## Spin-orbit reduction of the Jahn–Teller energy in models of SnH₄⁺ and PbH₄⁺

### The problem

**Lecturer:** Model the $^2T_2$ states of SnH₄⁺ and PbH₄⁺ near a tetrahedral geometry by a geometry-independent orbital triplet with effective angular momentum $L=1$ and a spin $S=1/2$, in units of $\hbar$. With $\mathbf J=\mathbf L+\mathbf S$, the six states form a $J=3/2$ quartet and a $J=1/2$ doublet. Keep one $e$ vibration $(Q_1,Q_2)$ and one $t_2$ vibration $(Q_3,Q_4,Q_5)$, with harmonic restoring forces and linear coupling.

Put $x,y,z$ along the twofold axes. For two vector operators define

$$T_{ij}(\mathbf U,\mathbf V)=\tfrac12(U_iV_j+U_jV_i)-\tfrac13\delta_{ij}\,\mathbf U\cdot\mathbf V,$$

with the five rank-2 components

$$T_1=T_{zz},\qquad T_2=\frac{T_{xx}-T_{yy}}{\sqrt3},\qquad (T_3,T_4,T_5)=\frac{2}{\sqrt3}(T_{yz},T_{zx},T_{xy}).$$

Write $A_\mu=T_\mu(\mathbf L,\mathbf L)$ and $B_\mu=T_\mu(\mathbf L,\mathbf S)$. The potential surfaces are the eigenvalues of

$$H=\sum_{\mu=1}^5\left[\tfrac12K_\mu Q_\mu^2+Q_\mu(F_\mu A_\mu+G_\mu B_\mu)\right]+\tfrac23\Delta\left(\tfrac12-\mathbf L\cdot\mathbf S\right).$$

The force constant $K$, the electrostatic coupling $F$ and the spin-orbit derivative coupling $G$ each take one value per mode. Since $\mathbf L\cdot\mathbf S$ is $1/2$ in the quartet and $-1$ in the doublet, these lie at $0$ and $\Delta$ in the undistorted geometry.

All the following data, signs included, are assumed. The results therefore belong to two models, labelled Sn and Pb, and are not properties of the real ions.

| Model, mode | $K$ (eV/Å²) | $F$ (eV/Å) | $G$ (eV/Å) | $\Delta$ (eV) |
|---|---|---|---|---|
| Sn, $e$ | 3 | 1.5 | 0.1 | 0.4 |
| Sn, $t_2$ | 4 | 2.0 | −0.1 | 0.4 |
| Pb, $e$ | 3 | 1.5 | 0.3 | 1.2 |
| Pb, $t_2$ | 4 | 2.0 | −0.3 | 1.2 |

The Jahn–Teller energy is the depth of the lowest surface below its undistorted value. Find it for each mode (a) without spin-orbit coupling, (b) after projection on the quartet, and (c) at the given $\Delta$, along the tetragonal and trigonal axes.

**Student:** Why include $B_\mu$? Spin-orbit coupling is already in $\Delta$.

**Lecturer:** That is its value at zero distortion. Its linear change has the form $\sum_{ij}L_iM_{ij}(Q)S_j$. Both $\mathbf L$ and $\mathbf S$ transform as $T_1$, so $M$ splits into an $a_1$ trace, a $t_1$ antisymmetric part and an $e+t_2$ symmetric traceless part. Our coordinates pair with the last, which gives the terms $G_\mu Q_\mu B_\mu$.

### (a) Without spin-orbit coupling

**Lecturer:** Set $\Delta=0$ and $G=0$, and displace one mode by $\rho=(\sum Q_\mu^2)^{1/2}$. In the orbital space the $A_\mu$ are traceless and $\mathrm{Tr}(A_\mu A_\nu)=\tfrac23\delta_{\mu\nu}$. The three eigenvalues of $\sum Q_\mu A_\mu$ thus sum to zero, and their squares sum to $2\rho^2/3$. If one is $a$, the squares of the other two add up to at least $a^2/2$, so $|a|\le2\rho/3$.

**Student:** That is a bound. Is it reached?

**Lecturer:** On the tetragonal axis, $Q_1=Q$, the operator is $Q(L_z^2-2/3)$, with eigenvalues $Q/3$, $Q/3$ and $-2Q/3$. On the trigonal axis, $Q_3=Q_4=Q_5=Q/\sqrt3$, we have $\sum Q_\mu T_\mu=Q\sum n_iT_{ij}n_j$ with $\mathbf n=(1,1,1)/\sqrt3$. This is the same operator with $\mathbf n$ replacing $z$. For either mode, minimising $\tfrac12K\rho^2-\tfrac23F\rho$ gives

$$\rho_0=\frac{2}{3}\frac{F}{K},\qquad E_0=\frac{2}{9}\frac{F^2}{K}.$$

For the $e$ mode,

$$E_0=\frac{2\,(1.5\ \text{eV/Å})^2}{9\times3\ \text{eV/Å}^2}=167\ \text{meV}.$$

The $t_2$ mode gives the larger value, 222 meV.

### (b) Projection

**Student:** Now I need ten operators in a coupled basis. Must I transform each one?

**Lecturer:** Both sets are rank-2 tensors under the rotations generated by $\mathbf J$, so the Wigner–Eckart theorem applies. Within $J=1/2$ they vanish by the triangle rule. Within $J=3/2$ both are proportional to $\Gamma_\mu=T_\mu(\mathbf J,\mathbf J)$, where

$$\Gamma_1=J_z^2-\tfrac54=\mathrm{diag}(1,-1,-1,1)$$

for $J_z=m=3/2,\dots,-3/2$. The state $m=3/2$ has $L_z=1$ and $S_z=1/2$. In it $A_1=1-\tfrac23=\tfrac13$ and $B_1=\tfrac12-\tfrac16=\tfrac13$. With $P$ the quartet projector,

$$PA_\mu P=PB_\mu P=\tfrac13\Gamma_\mu .$$

Thus $L_z^2-2/3$ projects to eigenvalues $\pm1/3$ in the quartet and to $0$ in the doublet. The derivative terms add to the coupling constants, giving $f=F+G$ for each mode.

**Student:** You checked one component. The other directions could be steeper.

**Lecturer:** Multiplying out the spin-3/2 matrices gives $\Gamma_\mu\Gamma_\nu+\Gamma_\nu\Gamma_\mu=2\delta_{\mu\nu}$. The square of the projected coupling is therefore a multiple of the unit matrix. The coupling is also traceless, so there are two doubly degenerate surfaces,

$$V_\pm=\tfrac12K_e\rho_e^2+\tfrac12K_t\rho_t^2\pm\tfrac13\sqrt{f_e^2\rho_e^2+f_t^2\rho_t^2},$$

where $\rho_e$ and $\rho_t$ are the displacements of the two modes. Within one mode all directions are equivalent. Our $f$ values are positive, and the minimum lies at $\rho=\tfrac13 f/K$, with depth

$$E_\infty=\frac{1}{18}\frac{f^2}{K}=\frac{E_0}{4}\left(1+\frac GF\right)^2 .$$

For $G=0$ the slope is halved and the energy falls to one quarter. For the $e$ mode of the Pb model,

$$E_\infty=\frac{(1.8\ \text{eV/Å})^2}{18\times3\ \text{eV/Å}^2}=60\ \text{meV}.$$

**Student:** Couldn't both modes together go deeper?

**Lecturer:** Call their elastic energies $u$ and $v$. Then $V_-=u+v-2\sqrt{E_{\infty,e}\,u+E_{\infty,t}\,v}$. At fixed $u+v$ this is lowest when all the elastic energy goes into the mode with the larger $E_\infty$.

### (c) Finite splitting

**Student:** But you discarded the doublet, and our $\Delta$ is finite. Does $F+G$ govern that coupling too?

**Lecturer:** No. For spin 1/2, $T_\mu(\mathbf S,\mathbf S)=0$, so $T_\mu(\mathbf J,\mathbf J)=A_\mu+2B_\mu$. The left side commutes with $J^2$ and cannot connect quartet and doublet. Between them, therefore, $B_\mu=-A_\mu/2$, and the coupling constant is $g=F-G/2$.

On either axis the component $m$ of $\mathbf J$ along that axis is conserved. The $m=\pm3/2$ states keep the energy $\tfrac12KQ^2+fQ/3$. For $m=1/2$, in terms of the orbital and spin projections,

$$|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|0\uparrow\rangle+\sqrt{\tfrac13}\,|1\downarrow\rangle,\qquad |\tfrac12,\tfrac12\rangle=-\sqrt{\tfrac13}\,|0\uparrow\rangle+\sqrt{\tfrac23}\,|1\downarrow\rangle .$$

The element of $L_z^2-2/3$ between them is $\sqrt2/3$, so

$$H_{m=1/2}=\tfrac12KQ^2+\begin{pmatrix}-fQ/3&\sqrt2\,gQ/3\\ \sqrt2\,gQ/3&\Delta\end{pmatrix}.$$

Time reversal gives $m=-1/2$ the same eigenvalues. The lower one is

$$V(Q)=\tfrac12KQ^2+\frac{\Delta-fQ/3}{2}-\sqrt{\frac{(\Delta+fQ/3)^2}{4}+\frac{2g^2Q^2}{9}} .$$

Mixing pushes it below the projected surface, so its depth $E_{\rm ax}$ exceeds $E_\infty$.

**Student:** By how much? I want a criterion for "strong" spin-orbit coupling.

**Lecturer:** Expanding in $1/\Delta$ adds $-2g^2Q^2/(9\Delta)$ to the projected surface. Evaluating this at $Q=\tfrac13 f/K$ gives

$$E_{\rm ax}=E_\infty\left[1+\eta+O(\Delta^{-2})\right],\qquad \eta=\frac{4}{9}\frac{g^2}{K\Delta}.$$

The leading correction is small when $\eta\ll1$, which for $G=0$ reads $\Delta\gg2E_0$. Minimising the unexpanded $V(Q)$ numerically gives the position $Q_{\rm ax}$ and the depth in the last two columns.

| Model, mode | $E_0$ (meV) | $E_\infty$ (meV) | $E_\infty/E_0$ | $\eta$ | $Q_{\rm ax}$ (Å) | $E_{\rm ax}$ (meV) |
|---|---|---|---|---|---|---|
| Sn, $e$ | 167 | 47.4 | 0.284 | 0.779 | 0.294 | 92.1 |
| Sn, $t_2$ | 222 | 50.1 | 0.226 | 1.17 | 0.306 | 129 |
| Pb, $e$ | 167 | 60 | 0.360 | 0.225 | 0.245 | 74.8 |
| Pb, $t_2$ | 222 | 40.1 | 0.181 | 0.428 | 0.218 | 64.4 |

**Student:** Then neither model has reached the projected limit. For the $e$ mode, $E_{\rm ax}/E_\infty$ is 1.94 in Sn and still 1.25 in Pb. Does the projection at least pick the deeper distortion?

**Lecturer:** For these data it does. In the Sn model the trigonal distortion is the deeper one, in both (b) and (c). In the Pb model the assumed derivative terms raise $f_e$ and lower $f_t$ enough to reverse the order found in (a). The reversal survives at finite $\Delta$: the tetragonal depth is 74.8 meV, against 64.4 meV along the trigonal axis.

The splitting $\Delta$ is varied in the plot of the two depths $E_{\rm ax}$, with $K$, $F$ and $G$ held at their Pb values. As $\Delta$ grows, both fall towards the projected limits, 60 meV for the $e$ mode and 40.1 meV for the $t_2$ mode. The trigonal distortion is the deeper one at small $\Delta$, and the curves cross below the assumed 1.2 eV, so the reversal needs a large enough splitting as well as the derivative terms.

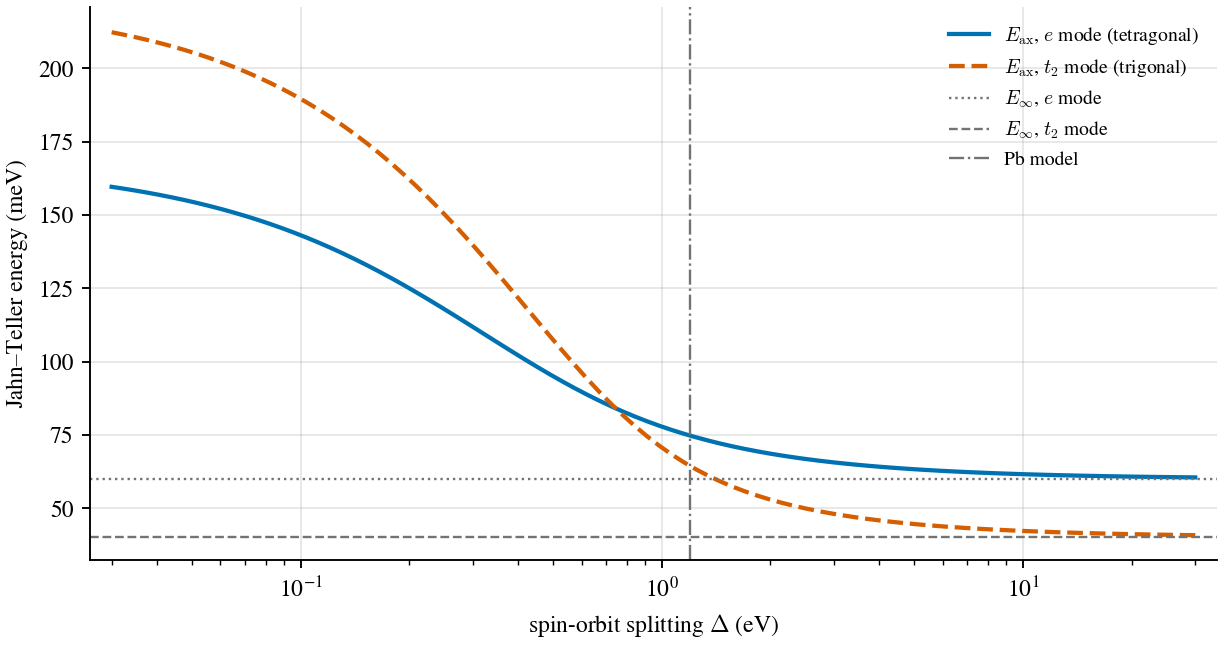

